**Exercise.** Two electrons share one orbital, and each has the density

$$\rho(r)\propto e^{-pr-sr^2},$$

normalised to one electron. Raising $s$ from zero turns an exponential cloud gradually towards a Gaussian one. These are chosen model densities, not solutions for a real atom.

The modified Becke-Johnson exchange potential, widely used for band gaps, contains a term built from the kinetic-energy density of the orbitals. With a single orbital, the density and its slope determine this term. For this family, and without its prefactor, it is $\tfrac12K(p+2sr)$ with $K=0.2055$ in atomic units. When the cloud changes shape, the work of a potential is the potential times the change of density, integrated over space. The constant part does no work, since the electron number is fixed. For the pair there remains

$$dW=2Ks\,d\langle r\rangle .$$

The figure takes the cloud from one shape to another by two paths, drawn in two sets of coordinates.

1. Along which path is the work $W$ larger (with its sign), and by how much? Could this term be the derivative of an energy that depends only on the density?
2. Without using the colour bar, find the typical spread (standard deviation) of an electron's distance from the centre, from the variance averaged over the rectangle in (a).
3. Now match the background colours beside the four symbols in (a) to the colour bar. Does their mean support your answer, and on which side should it err?

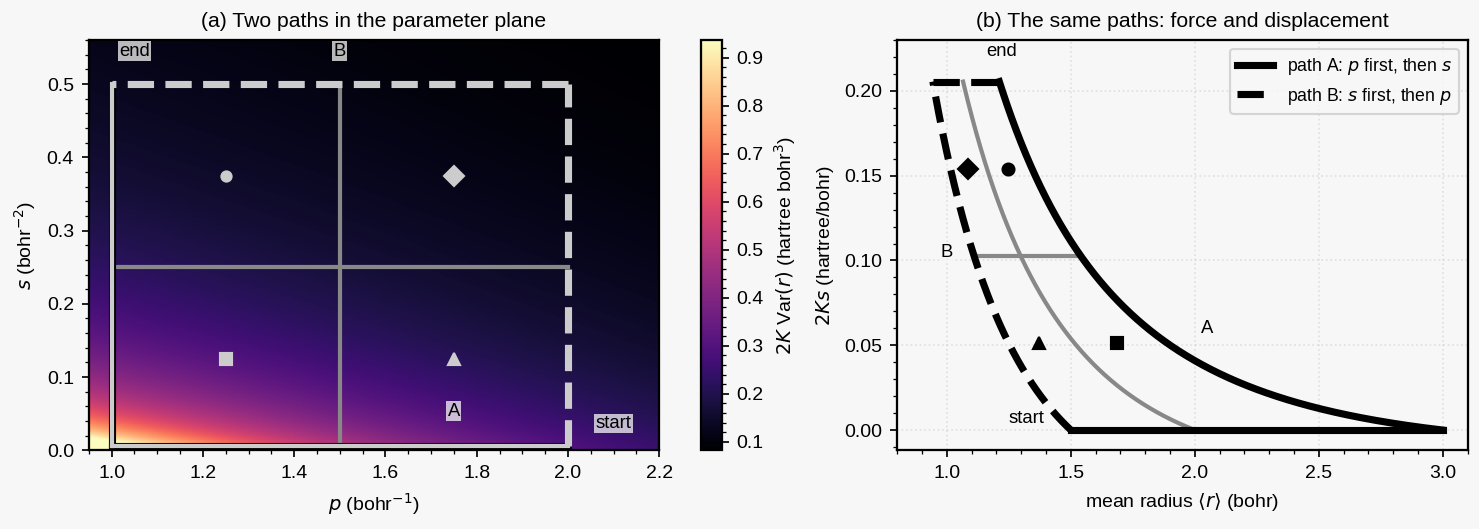

**Solution.**

**1.** In (b), work is the signed area under a path: positive when moving right, negative when moving left. Path A does nothing along the floor, then climbs leftwards, so its work is negative. Path B also climbs leftwards, but under a smaller area, and then moves right along the top, where the force is greatest. Hence $W_B>W_A$, and the difference is the area enclosed by the two paths.

To measure it, read the horizontal width between the black curves at five equally spaced heights: the floor, the lower pair of symbols, the grey crossbar, the upper pair, and the top. I read 1.50, 0.64, 0.43, 0.33 and 0.27 bohr. The spacing is about 0.051 hartree/bohr, so Simpson's rule gives

$$W_B-W_A\approx\frac{0.051}{3}\,(1.50+4\times0.64+2\times0.43+4\times0.33+0.27)\approx0.11\ \text{hartree},$$

about 3 eV. If the term were the derivative of an energy, the work would be the energy difference between the end points, the same for both paths. So no such energy exists for this term. The other part of the potential is path-dependent too, with the opposite sign on this loop, so 3 eV is not the mismatch of the full potential.

**2.** Take a small rectangle $dp\,ds$ in (a) and ask what it becomes in (b). Its height becomes $2K\,ds$. For its width, raise $p$ by $dp$ at fixed $s$: the density is multiplied by $1-r\,dp$ and renormalised, which gives

$$d\langle r\rangle=-\left(\langle r^2\rangle-\langle r\rangle^2\right)dp=-\mathrm{Var}(r)\,dp .$$

The small rectangle therefore covers an area $2K\,\mathrm{Var}(r)\,dp\,ds$ in (b). The colour in (a) is the local magnification from one panel to the other.

The full rectangle in (a) measures $1.0\times0.5=0.5$ bohr$^{-3}$. Its mean magnification is $0.11/0.5=0.22$ hartree bohr$^3$, so

$$\overline{\mathrm{Var}(r)}\approx\frac{0.22}{2\times0.2055}\approx0.54\ \text{bohr}^2,$$

and the typical spread is $\sqrt{0.54}\approx0.73$ bohr. An area on a force-displacement diagram has measured the radial width of an electron cloud.

**3.** The symbols mark the centres of four equal cells, so the plain mean of their colours estimates the mean over the rectangle. It comes out near 0.2 hartree bohr$^3$, which supports the result within the accuracy of matching dark shades.

It should err on the low side. One cell contains a bright corner where the colour rises steeply, and its central symbol misses most of that rise. Find the same symbol in (b): its cell has the longest stretch of floor, and the largest share of the work difference comes from there. The path dependence is strongest where the cloud is most spread out.